## Appendix: Pauli fine-structure formula of hydrogenic ions

### 1. Premises and conventions

One electron moves in the field of a fixed point nucleus of charge number $Z$. Hartree atomic units are used: $\hbar=m_e=e=4\pi\varepsilon_0=1$, the speed of light is $1/\alpha$, and energies are in hartree. The electron $g$ factor is 2. Orbital and spin angular momenta $\mathbf L$ and $\mathbf S$ are in units of $\hbar$, and $\mathbf J=\mathbf L+\mathbf S$.

The unperturbed Hamiltonian is

$$H_0=\frac{p^2}{2}+V(r),\qquad V(r)=-\frac{Z}{r}.$$

The perturbation consists of the three terms of order $\alpha^2$ in the Pauli Hamiltonian, $H'=H_{\rm mv}+H_{\rm so}+H_{\rm D}$:

$$H_{\rm mv}=-\frac{\alpha^2}{8}p^4,\qquad
H_{\rm so}=\frac{\alpha^2}{2}\,\frac1r\frac{dV}{dr}\,\mathbf L\cdot\mathbf S=\frac{\alpha^2Z}{2r^3}\,\mathbf L\cdot\mathbf S,$$

$$H_{\rm D}=\frac{\alpha^2}{8}\nabla^2V=\frac{\pi\alpha^2Z}{2}\,\delta^3(\mathbf r).$$

The last form uses $\nabla^2(1/r)=-4\pi\delta^3(\mathbf r)$. Two conventions fix the action on s states:

- Matrix elements of $p^4$ are defined as $\langle p^2\psi_a|p^2\psi_b\rangle$.
- $H_{\rm so}$ gives zero on s functions, because $\mathbf L\psi=0$ at every $r>0$.

The energy is calculated to first order in $H'$.

### 2. Reduction to expectation values

A level $n$ of $H_0$ contains $2n^2$ states, so degenerate perturbation theory requires the matrix of $H'$ within the level. The mass-velocity and Darwin terms are rotational scalars that do not act on spin. They therefore conserve $\mathbf L^2$, $\mathbf J^2$ and $J_z$. The operator $\mathbf L\cdot\mathbf S=\tfrac12(\mathbf J^2-\mathbf L^2-\mathbf S^2)$ commutes with the same three operators, and its radial factor is a scalar.

Within a level, each allowed set $(l,j,m_j)$ labels one state $|n\,l\,j\,m_j\rangle$. The matrix of $H'$ is consequently diagonal in this basis, and each first-order shift is an expectation value.

### 3. Energies and inverse powers of $r$

Write the spatial function as $\psi=u(r)Y_{lm}/r$, with $\int_0^\infty u^2\,dr=1$. To obtain $\langle r^{-2}\rangle$, replace the integer $l$ in the radial equation by a real parameter $\lambda>-1/2$:

$$h_\lambda u=Eu,\qquad
h_\lambda=-\frac12\frac{d^2}{dr^2}+\frac{\lambda(\lambda+1)}{2r^2}-\frac Zr .$$

Set $E=-\kappa^2/2$ with $\kappa>0$, and $u=r^{\lambda+1}e^{-\kappa r}\sum_{i\ge0}c_ir^i$. Comparing powers of $r$ gives

$$(i+1)(i+2\lambda+2)\,c_{i+1}=2\left[\kappa(i+\lambda+1)-Z\right]c_i .$$

A series that does not terminate grows as $e^{2\kappa r}$, apart from powers of $r$, and cannot be normalised. Termination at $i=\nu$, with $\nu=0,1,2,\ldots$, requires $\kappa=Z/(\nu+\lambda+1)$. Hence

$$E=-\frac{Z^2}{2(\nu+\lambda+1)^2}.$$

At $\lambda=l$ the principal quantum number is $n=\nu+l+1$, and $E_n=-Z^2/(2n^2)$.

Next, differentiate $h_\lambda u=Eu$ with respect to a parameter $\xi$ (either $Z$ or $\lambda$), at fixed $\nu$. Multiply by $u$ and integrate. Two integrations by parts remove the terms with $\partial_\xi u$ up to the boundary expression

$$-\frac12\left[u\,(\partial_\xi u)'-u'\,\partial_\xi u\right]_0^\infty .$$

It vanishes at infinity by exponential decay. At the origin, $u\propto r^{\lambda+1}$, and $\partial_\lambda u$ contains $r^{\lambda+1}\ln r$. The bracket then behaves as $r^{2\lambda+1}$ and vanishes for $\lambda>-1/2$. For $\xi=Z$ it vanishes at least as fast. The Hellmann–Feynman relation $\partial E/\partial\xi=\langle\partial h_\lambda/\partial\xi\rangle$ follows.

For $\xi=Z$ it reads $-Z/n^2=-\langle r^{-1}\rangle$. For $\xi=\lambda$, evaluated at $\lambda=l$, it reads $Z^2/n^3=(l+\tfrac12)\langle r^{-2}\rangle$. Therefore

$$\left\langle\frac1r\right\rangle=\frac{Z}{n^2},\qquad
\left\langle\frac1{r^2}\right\rangle=\frac{Z^2}{n^3(l+\frac12)}.$$

### 4. The inverse cube and the density at the nucleus

One identity supplies both remaining quantities. Let $W(r)=l(l+1)/(2r^2)-Z/r$. Multiplying $-\tfrac12u''+(W-E)u=0$ by $u'$ gives

$$\frac{d}{dr}\left[-\frac14u'^2+\frac12(W-E)u^2\right]-\frac12W'u^2=0 .$$

Integrate from zero to infinity. The square bracket vanishes at infinity. At the origin $Wu^2\to0$: it behaves as $r^{2l}$ for $l\ge1$ and as $r$ for $l=0$. What remains is

$$u'(0)^2=2\langle W'\rangle .$$

For $l\ge1$, $u'(0)=0$ and $W'=-l(l+1)/r^3+Z/r^2$. It follows that

$$\left\langle\frac1{r^3}\right\rangle=\frac{Z}{l(l+1)}\left\langle\frac1{r^2}\right\rangle=\frac{Z^3}{n^3\,l(l+\frac12)(l+1)}\qquad(l\ge1).$$

For $l=0$, $W'=Z/r^2$, so $u'(0)^2=2Z\langle r^{-2}\rangle=4Z^3/n^3$. Since $\psi(0)=u'(0)/\sqrt{4\pi}$ for a real $u$,

$$|\psi_{n00}(0)|^2=\frac{Z^3}{\pi n^3}.$$

For $l\ge1$ the wavefunction vanishes at the nucleus.

### 5. The three first-order shifts

**Mass-velocity term.** The unperturbed equation gives $p^2\psi=2(E_n+Z/r)\psi$. With the stated definition of the $p^4$ matrix element,

$$\langle p^4\rangle=4\left[E_n^2+2E_nZ\left\langle\frac1r\right\rangle+Z^2\left\langle\frac1{r^2}\right\rangle\right]
=4Z^4\left[\frac1{4n^4}-\frac1{n^4}+\frac1{n^3(l+\frac12)}\right].$$

Multiplication by $-\alpha^2/8$ yields

$$\Delta E_{\rm mv}=-\frac{\alpha^2Z^4}{2n^3}\left[\frac1{l+\frac12}-\frac3{4n}\right].$$

**Spin-orbit term.** For $l\ge1$,

$$\langle\mathbf L\cdot\mathbf S\rangle=\frac12\left[j(j+1)-l(l+1)-\frac34\right]
=\begin{cases}\ \ \,l/2,&j=l+\frac12,\\-(l+1)/2,&j=l-\frac12.\end{cases}$$

Together with $\langle r^{-3}\rangle$ this gives

$$\Delta E_{\rm so}=\frac{\alpha^2Z^4}{2n^3}\times
\begin{cases}\dfrac{1}{(2l+1)(l+1)},&j=l+\frac12,\\[2ex]-\dfrac{1}{l(2l+1)},&j=l-\frac12.\end{cases}$$

For $l=0$ the shift is zero by the convention of Section 1.

**Darwin term.** The delta function selects the density at the nucleus:

$$\Delta E_{\rm D}=\frac{\pi\alpha^2Z}{2}|\psi(0)|^2=\frac{\alpha^2Z^4}{2n^3}\,\delta_{l0}.$$

### 6. Sum of the terms

Each sum has the form $-(\alpha^2Z^4/2n^3)\,[B-3/(4n)]$. The three possible cases are:

- For $l\ge1$ and $j=l+\tfrac12$,
$$B=\frac{2}{2l+1}-\frac{1}{(2l+1)(l+1)}=\frac1{l+1}=\frac1{j+\frac12}.$$
- For $l\ge1$ and $j=l-\tfrac12$,
$$B=\frac{2}{2l+1}+\frac1{l(2l+1)}=\frac1l=\frac1{j+\frac12}.$$
- For $l=0$ and $j=\tfrac12$, the Darwin term gives $B=2-1=1=1/(j+\tfrac12)$.

All cases combine into the Pauli fine-structure formula

$$\boxed{\Delta E(n,j)=-\frac{\alpha^2Z^4}{2n^3}\left[\frac1{j+\frac12}-\frac3{4n}\right]\ \text{hartree}}$$

The orbital quantum number has cancelled. Two states of the same $n$ and $j$ but with $l=j\pm\tfrac12$ remain degenerate in this order, among them $2s_{1/2}$ and $2p_{1/2}$. Since $j+\tfrac12\le n$, the bracket is at least $1/(4n)$, so every level is lowered. For given $n$ and $l\ge1$, the doublet separation is

$$\Delta E(n,l+\tfrac12)-\Delta E(n,l-\tfrac12)=\frac{\alpha^2Z^4}{2n^3\,l(l+1)} .$$

### 7. Check against the Dirac energy

For the same fixed point nucleus and $\alpha Z<k$, where $k=j+\tfrac12$, the Dirac–Coulomb energy without the rest energy is

$$E_{\rm Dirac}=\frac1{\alpha^2}\left\{\left[1+\frac{q}{\left(n-k+\sqrt{k^2-q}\right)^2}\right]^{-1/2}-1\right\},\qquad q=(\alpha Z)^2 .$$

To second order in $q$, the fraction in the square bracket is $q/n^2+q^2/(n^3k)$. Using $(1+x)^{-1/2}=1-x/2+3x^2/8+\ldots$ gives

$$E_{\rm Dirac}=-\frac{Z^2}{2n^2}-\frac{\alpha^2Z^4}{2n^3}\left[\frac1k-\frac3{4n}\right]+O(\alpha^4Z^6).$$

The term of order $\alpha^2$ is the Pauli formula.

Up to what nuclear charge does the Pauli formula remain a good approximation to the doublet separation? The plot shows the separation of $2p_{3/2}$ and $2p_{1/2}$ from the unexpanded Dirac energies, divided by its Pauli value, against $Z$ at fixed $n=2$. The ratio stays close to one for light ions and then rises ever more steeply, reaching 1.53 at $Z$ = 100.

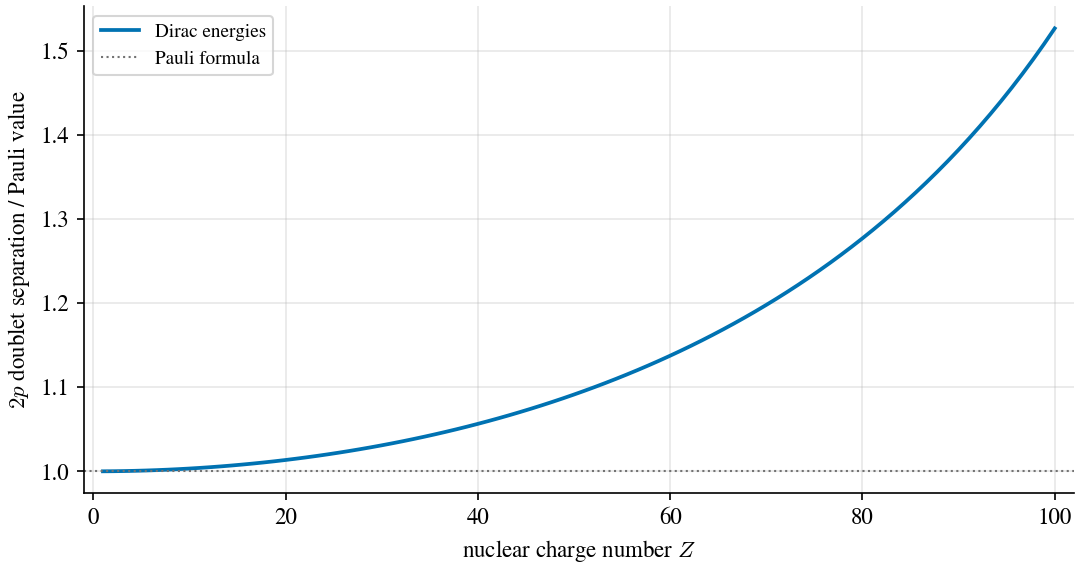

### 8. Illustration: the $n=2$ levels of Li$^{2+}$

For $Z=3$ and $n=2$, the common factor $\alpha^2Z^4/(2n^3)$ is 7.336 meV. The formulas of Section 5 give the following shifts in meV, relative to the unperturbed level $E_2$.

| State | Mass-velocity | Spin-orbit | Darwin | Sum |
|---|---:|---:|---:|---:|
| $2s_{1/2}$ | -11.921 | 0 | 7.336 | -4.585 |
| $2p_{1/2}$ | -2.140 | -2.445 | 0 | -4.585 |
| $2p_{3/2}$ | -2.140 | 1.223 | 0 | -0.917 |

The first two states have the same total shift, although its parts differ. The $2p_{3/2}$ level lies above them by $\alpha^2Z^4/32$ hartree, which is 3.668 meV. Division by $hc$ gives a wavenumber of 29.58 cm$^{-1}$. The separation from the unexpanded Dirac energies of Section 7 is larger by a fraction 3.0 × 10⁻⁴ of this value.